# Conjugacy classes of point groups: pyrite in $T_h$ versus CH₄ in $T_d$

## Problem

**Conventions.** A point group $G$ is a finite group of real orthogonal $3\times3$ matrices, written in right-handed Cartesian axes. Operations are active, and the right-hand factor of a product acts first. $E$ is the identity, $-E$ the inversion, and $C(\mathbf n,\varphi)$ the right-handed rotation by $\varphi$ about the unit vector $\mathbf n$.

Operations $A$ and $B$ are *conjugate in* $G$ if $B=gAg^{-1}$ for some $g$ in $G$. The *class* of $A$ is the set of its conjugates. The *centraliser* $Z(A)$ is the subgroup of elements that commute with $A$.

Define four unit vectors along the body diagonals of a cube,

$$\mathbf n_1=\frac{(1,1,1)}{\sqrt3},\quad \mathbf n_2=\frac{(1,-1,-1)}{\sqrt3},\quad \mathbf n_3=\frac{(-1,1,-1)}{\sqrt3},\quad \mathbf n_4=\frac{(-1,-1,1)}{\sqrt3},$$

and two operations, a threefold rotation and the mirror that exchanges $y$ and $z$:

$$R=C(\mathbf n_1,2\pi/3)=\begin{pmatrix}0&0&1\\1&0&0\\0&1&0\end{pmatrix},\qquad \sigma=\begin{pmatrix}1&0&0\\0&0&1\\0&1&0\end{pmatrix}.$$

**The molecule.** Model CH₄ as a regular tetrahedron, with C at the origin and H at $d\,\mathbf n_k$. The assumed bond length is $d$ = 1.1 Å.

**The crystal.** Pyrite, FeS₂, has space group $Pa\bar3$ and lattice constant $a$ = 5.4178 Å at 295 K (compiled values, Dalton Transactions, 2019). With coordinates in units of $a$, this space group is generated by the integer translations, the inversion, $R$ and the screw operation

$$(x,y,z)\mapsto(\tfrac12-x,\,-y,\,\tfrac12+z).$$

It has 24 operations modulo the translations, and their linear parts form the point group of the crystal. In our model, Fe occupies all images of $(0,0,0)$ and S all images of $(u,u,u)$, with the assumed value $u$ = 0.38. Lengths and angles that depend on $d$ or $u$ are results of these models.

**The rotation groups.** An axis has order $m$ if the group contains $m$ rotations about it, counting $E$. The dihedral group $D_n$, with $n\ge2$, has $2n$ elements, a principal axis of order $n$, and $n$ twofold axes perpendicular to it, spaced by $\pi/n$. The rotation groups of the regular solids are:

| Group | Solid | Elements | Axes |
|---|---|---|---|
| $T$ | tetrahedron | 12 | 4 threefold, 3 twofold |
| $O$ | cube | 24 | 3 fourfold, 4 threefold, 6 twofold |
| $I$ | icosahedron | 60 | 6 fivefold, 10 threefold, 15 twofold |

**Tasks.**

1. Derive the rule for conjugating a point operation.
2. Derive the size of a class from the centraliser.
3. Count the classes of $D_n$, $T$, $O$ and $I$.
4. Find the classes for CH₄ and for pyrite. Is $R$ conjugate to $R^{-1}$?
5. Locate the H atoms, and the S neighbours of one Fe atom, relative to the axis $\mathbf n_1$. Calculate how far $\sigma$ moves them, and identify what distinguishes the two senses of rotation in pyrite.

## Solution

### 1. The conjugation rule

A rotation keeps the component of a vector $\mathbf r$ along $\mathbf n$ and turns the perpendicular component by $\varphi$. This gives Rodrigues' formula,

$$C(\mathbf n,\varphi)\,\mathbf r=\cos\varphi\;\mathbf r+(1-\cos\varphi)(\mathbf n\cdot\mathbf r)\,\mathbf n+\sin\varphi\;\mathbf n\times\mathbf r. \tag{1}$$

An orthogonal matrix $g$ preserves scalar products and multiplies triple products by $\det g=\pm1$. Therefore

$$\mathbf n\cdot g^{-1}\mathbf r=g\mathbf n\cdot\mathbf r,\qquad g(\mathbf n\times g^{-1}\mathbf r)=(\det g)\;g\mathbf n\times\mathbf r .$$

Apply (1) to $g^{-1}\mathbf r$ and multiply by $g$:

$$gC(\mathbf n,\varphi)g^{-1}\mathbf r=\cos\varphi\;\mathbf r+(1-\cos\varphi)(g\mathbf n\cdot\mathbf r)\,g\mathbf n+\sin\varphi\,(\det g)\;g\mathbf n\times\mathbf r .$$

The middle term is unchanged when $g\mathbf n$ is replaced by $(\det g)\,g\mathbf n$. The right side is then (1) with a new axis:

$$gC(\mathbf n,\varphi)g^{-1}=C(\hat g\mathbf n,\varphi),\qquad \hat g=(\det g)\,g. \tag{2}$$

The matrix $\hat g$ has determinant $+1$, so it is a rotation. The map $g\mapsto\hat g$ preserves products, because determinants multiply.

By Euler's rotation theorem, every point operation can be written as

$$A=\varepsilon\,C(\mathbf n,\varphi),\qquad \varepsilon=\det A,\qquad 0\le\varphi\le\pi .$$

The angle follows from $\operatorname{tr}(\varepsilon A)=1+2\cos\varphi$. For $0<\varphi<\pi$, the last term of (1) fixes $\mathbf n$, including its sign. For $\varphi=\pi$ that term vanishes, and $\pm\mathbf n$ give the same operation. For $\varphi=0$ the operation is $\pm E$, which commutes with every matrix and forms a class by itself.

The factor $\varepsilon$ passes through a conjugation unchanged. Hence **two operations with nonzero angles are conjugate if and only if they share $\varepsilon$ and $\varphi$, and some $g$ in $G$ satisfies $\hat g\mathbf n=\mathbf n'$**, where $\mathbf n$ and $\mathbf n'$ are their axes. For $\varphi=\pi$ the condition is $\hat g\mathbf n=\pm\mathbf n'$.

### 2. The size of a class

The equation $gAg^{-1}=g'Ag'^{-1}$ is equivalent to the statement that $g^{-1}g'$ commutes with $A$. Each conjugate of $A$ is therefore produced by one coset $gZ(A)$, which has $\lvert Z(A)\rvert$ elements. The cosets partition $G$, so

$$\text{size of the class of }A=\frac{\lvert G\rvert}{\lvert Z(A)\rvert}. \tag{3}$$

By (2), the centraliser consists of the elements with $\hat g\mathbf n=\mathbf n$ when $0<\varphi<\pi$, and of those with $\hat g\mathbf n=\pm\mathbf n$ when $\varphi=\pi$.

In a group of rotations $\hat g=g$. For an axis of order $m$ there are two cases:

- For $0<\varphi<\pi$, the centraliser consists of the $m$ rotations about that axis.
- For $\varphi=\pi$, it also contains any rotations that reverse $\mathbf n$, which are half-turns about perpendicular axes. If there are any, they form one coset of $m$ elements. Thus $\lvert Z\rvert=2m$ if such a half-turn exists, and $\lvert Z\rvert=m$ otherwise.

Equation (2) also shows that conjugate rotations have axes of equal order.

### 3. Classes of the rotation groups

**$D_n$.** Every element keeps or reverses the principal axis, and the perpendicular half-turns reverse it. Each principal rotation thus shares a class with its inverse and with nothing else. Counting $E$, this gives $(n+1)/2$ classes for odd $n$ and $n/2+1$ for even $n$.

For odd $n$, no half-turn axis is perpendicular to a given twofold axis. Then $\lvert Z\rvert=2$, and the $n$ half-turns form one class. For even $n$, the principal half-turn exists, so $\lvert Z\rvert=4$ and the $n$ perpendicular half-turns form two classes of size $n/2$. The number of classes is

$$\frac{n+3}{2}\quad(n\text{ odd}),\qquad \frac{n+6}{2}\quad(n\text{ even}).$$

**$T$.** A threefold rotation has a class of size $12/3=4$, so the eight threefold rotations split into two classes. A half-turn has a class of size $12/2$ or $12/4$, and since there are three half-turns the size is 3. The sum $12=1+4+4+3$ gives **4 classes**.

**$O$.** The threefold rotations form a class of $24/3=8$ and the quarter-turns a class of $24/4=6$. The three half-turns about fourfold axes require $\lvert Z\rvert=8$, since $\lvert Z\rvert=4$ would give six conjugates. Likewise, the six half-turns about twofold axes require $\lvert Z\rvert=4$. The sum $24=1+8+6+3+6$ gives **5 classes**.

**$I$.** The angles $2\pi/5$ and $4\pi/5$ each give a class of $60/5=12$. The threefold rotations give $60/3=20$, and the fifteen half-turns require $\lvert Z\rvert=4$. The sum $60=1+12+12+20+15$ gives **5 classes**.

### 4. Classes for the molecule and the crystal

There are 48 matrices with one entry $\pm1$ in each row and column and zeros elsewhere. These signed permutation matrices map the cube onto itself, and the 24 with determinant $+1$ form $O$.

**CH₄.** The 24 signed permutation matrices whose nonzero entries have product $+1$ permute the vectors $\mathbf n_k$. A symmetry of the molecule is determined by its permutation of the four H atoms, and there are $4!=24$ such permutations. These matrices therefore form the whole symmetry group, $T_d$. Its 12 rotations, those that permute the coordinates cyclically or leave them in place, form $T$.

Two different matrices have the same $\hat g$ when they differ by the factor $-E$. This factor is absent from $T_d$, so $g\mapsto\hat g$ is an isomorphism from $T_d$ onto $O$. It carries over the five classes and their centraliser orders.

To name the improper operations, write $\sigma_\perp=-C(\mathbf n,\pi)$ for the mirror normal to $\mathbf n$ and define $S_m=\sigma_\perp C(\mathbf n,2\pi/m)$. Then $-C(\mathbf n,\varphi)=\sigma_\perp C(\mathbf n,\varphi-\pi)$.

| Class in $T_d$ | $\varepsilon$ | $\varphi$ | Axes | $\lvert Z\rvert$ | Size |
|---|---|---|---|---|---|
| $E$ | $+$ | 0 | none | 24 | 1 |
| $C_3$ | $+$ | $2\pi/3$ | $\pm\mathbf n_k$ | 3 | 8 |
| $C_2$ | $+$ | $\pi$ | cube axes | 8 | 3 |
| $S_4$ | $-$ | $\pi/2$ | cube axes, both senses | 4 | 6 |
| $\sigma_d$ | $-$ | $\pi$ | face diagonals | 4 | 6 |

The mirror $\sigma$ belongs to $T_d$. It leaves $\mathbf n_1$ in place and has determinant $-1$, so $\hat\sigma\mathbf n_1=-\mathbf n_1$. Equation (2) gives

$$\sigma R\sigma^{-1}=C(-\mathbf n_1,2\pi/3)=R^{-1}.$$

**Pyrite.** The linear parts of the generators are $-E$, $R$ and $\operatorname{diag}(-1,-1,1)$. Conjugation by $R$ moves the positive entry along the diagonal, so with $-E$ all eight diagonal sign matrices arise. Multiplying them by the three powers of $R$ gives the point group $T_h$, which consists of the 12 elements of $T$ and their negatives.

Here every $\hat g$ lies in $T$. Each class of $T$ therefore appears twice, once for each sign of $\varepsilon$. Each centraliser is twice as large as in $T$, because $g$ and $-g$ conjugate alike.

| Class in $T_h$ | $\varepsilon$ | $\varphi$ | Axes | $\lvert Z\rvert$ | Size |
|---|---|---|---|---|---|
| $E$ | $+$ | 0 | none | 24 | 1 |
| $C_3$ | $+$ | $2\pi/3$ | $\mathbf n_k$ | 6 | 4 |
| $C_3^{-1}$ | $+$ | $2\pi/3$ | $-\mathbf n_k$ | 6 | 4 |
| $C_2$ | $+$ | $\pi$ | cube axes | 8 | 3 |
| $-E$ | $-$ | 0 | none | 24 | 1 |
| $S_6^{-1}$ | $-$ | $2\pi/3$ | $\mathbf n_k$ | 6 | 4 |
| $S_6$ | $-$ | $2\pi/3$ | $-\mathbf n_k$ | 6 | 4 |
| $\sigma_h$ | $-$ | $\pi$ | cube axes | 8 | 3 |

Conjugating $R$ into $R^{-1}$ would require $\hat g\mathbf n_1=-\mathbf n_1$. The group $T$ permutes the four $\mathbf n_k$, and $-\mathbf n_1$ is not among them, so $R$ and $R^{-1}$ lie in different classes. The inversion reverses $\mathbf n_1$, but its determinant cancels that reversal in (2).

### 5. Lengths and angles

Complete $\mathbf n_1$ to a right-handed frame with

$$\mathbf e_1=\frac{(2,-1,-1)}{\sqrt6},\qquad \mathbf e_2=\frac{(0,1,-1)}{\sqrt2}.$$

The vector $\mathbf e_1$ points along the projection of the $x$ axis onto the plane normal to $\mathbf n_1$. Describe a position by its height $h$ along $\mathbf n_1$, its distance $\rho$ from that axis, and its azimuth $\psi$, measured from $\mathbf e_1$ towards $\mathbf e_2$.

The rotation $R$ adds $2\pi/3$ to the azimuth. The mirror $\sigma$ keeps $h$ and $\rho$ and sends $\psi$ to $-\psi$, so it moves a point by

$$\Delta=2\rho\,\lvert\sin\psi\rvert. \tag{4}$$

A triangle of atoms at azimuths $\psi$ and $\psi\pm2\pi/3$ is mapped onto itself by $\sigma$ if and only if $\psi$ is a multiple of $\pi/3$.

**CH₄.** One H atom lies on the axis. Projecting $d\,\mathbf n_2$ onto the frame gives

- $h=-d/3$ = −0.367 Å,
- $\rho=2\sqrt2\,d/3$ = 1.04 Å,
- $\psi=0$.

This atom lies in the mirror plane. The remaining two, at $\psi=\pm2\pi/3$, exchange places, each moving by $\Delta=\sqrt{8/3}\,d$ = 1.80 Å.

**Pyrite.** Put $w=\tfrac12-u$ = 0.12. The screw operation sends $(u,u,u)$ to $(w,-u,-w)$, up to an integer translation. Inversion and $R$ then give all $24/3=8$ sulfur sites of a cell:

$$\pm(u,u,u),\quad \pm(u,w,-w),\quad \pm(-w,u,w),\quad \pm(w,-w,u).$$

Since $0<w<u<\tfrac12$, each listed site is the translate closest to the origin, and the last six are the nearest S neighbours of the Fe atom there. They form two triangles related by inversion. For the neighbour $\mathbf r_1=a(u,w,-w)$,

$$\mathbf r_1\cdot\mathbf n_1=\frac{au}{\sqrt3},\qquad \mathbf r_1\cdot\mathbf e_1=\sqrt{\tfrac23}\,au,\qquad \mathbf r_1\cdot\mathbf e_2=\sqrt2\,aw .$$

With $a$ = 5.4178 Å, these projections and (4) give:

| Quantity | Formula | Value |
|---|---|---|
| Fe–S distance | $a\sqrt{u^2+2w^2}$ | 2.25 Å |
| Height $h$ | $au/\sqrt3$ | 1.19 Å |
| Radius $\rho$ | $a\sqrt{2u^2/3+2w^2}$ | 1.92 Å |
| Azimuth $\psi$ | $\arctan(\sqrt3\,w/u)$ | 28.7° |
| Displacement $\Delta$ | $2\sqrt2\,aw$ | 1.84 Å |

The azimuth lies strictly between 0 and $\pi/3$. The mirror therefore sends this S atom to an unoccupied position.

The azimuth $\psi=\arctan(\sqrt3\,w/u)$, with $w=\tfrac12-u$, does not depend on $a$ and is plotted against $u$ over the whole range in which $0<w<u$. It falls steadily from $\pi/3$ at $u=\tfrac14$ to 0 at $u=\tfrac12$, so $\sigma$ maps the triangle of S neighbours onto itself only at these two limits. The assumed $u$ = 0.38 gives $\psi$ = 28.7°, almost midway between them.

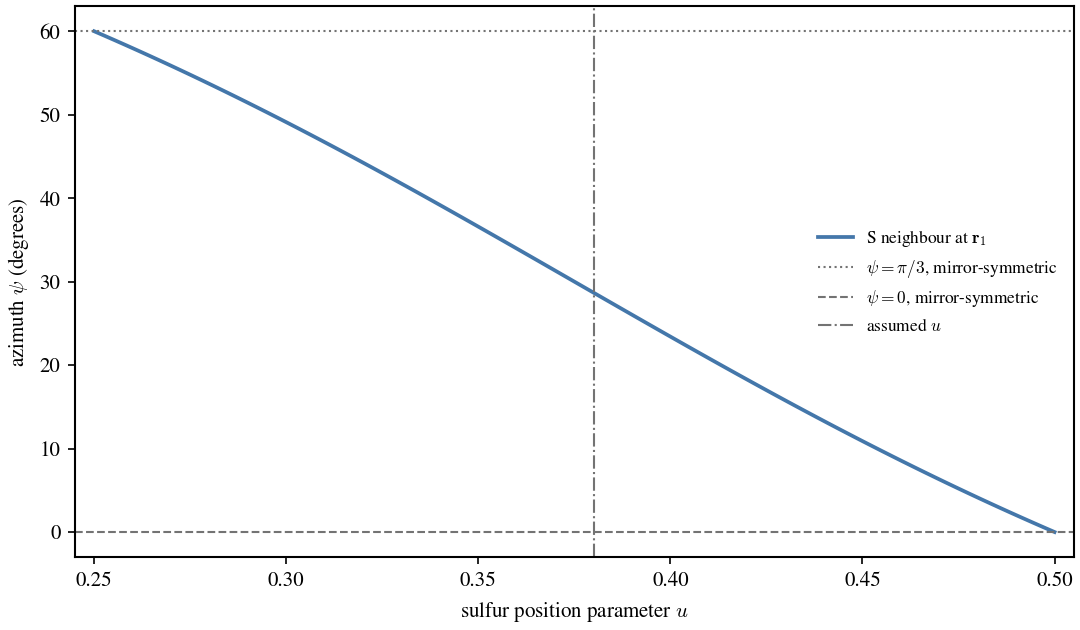

Define the *twist* of a bond as the rotation about the threefold axis of its Fe site that turns the projection of the nearest cube direction towards the projection of the bond, until they are parallel. For $\mathbf r_1$ the nearest cube direction is $+x$, and the twist is $C(\mathbf n_1,\psi)$.

A space-group operation with linear part $g$ maps cube directions onto cube directions. By (2), it turns this twist into $C(\hat g\mathbf n_1,\psi)$, where $\hat g\mathbf n_1$ is one of the $\mathbf n_k$. Every shortest Fe–S bond is an image of $\mathbf r_1$, so each is twisted by the same positive angle about one of the $\mathbf n_k$.

## Answer

$T_d$ and $T_h$ both have 24 elements, but they have **5** and **8** classes respectively. An isomorphism maps classes onto classes, so the two groups are not isomorphic.

In the CH₄ model, $\sigma$ exchanges two H atoms 1.80 Å apart and conjugates $R$ into $R^{-1}$. All eight threefold rotations form one class.

In the pyrite model, $\sigma$ moves the S atom at $\mathbf r_1$ by 1.84 Å to an empty position. The threefold rotations form two classes of four: $C_3$ turns in the sense of the 28.7° twist of the Fe–S bonds, and $C_3^{-1}$ turns against it.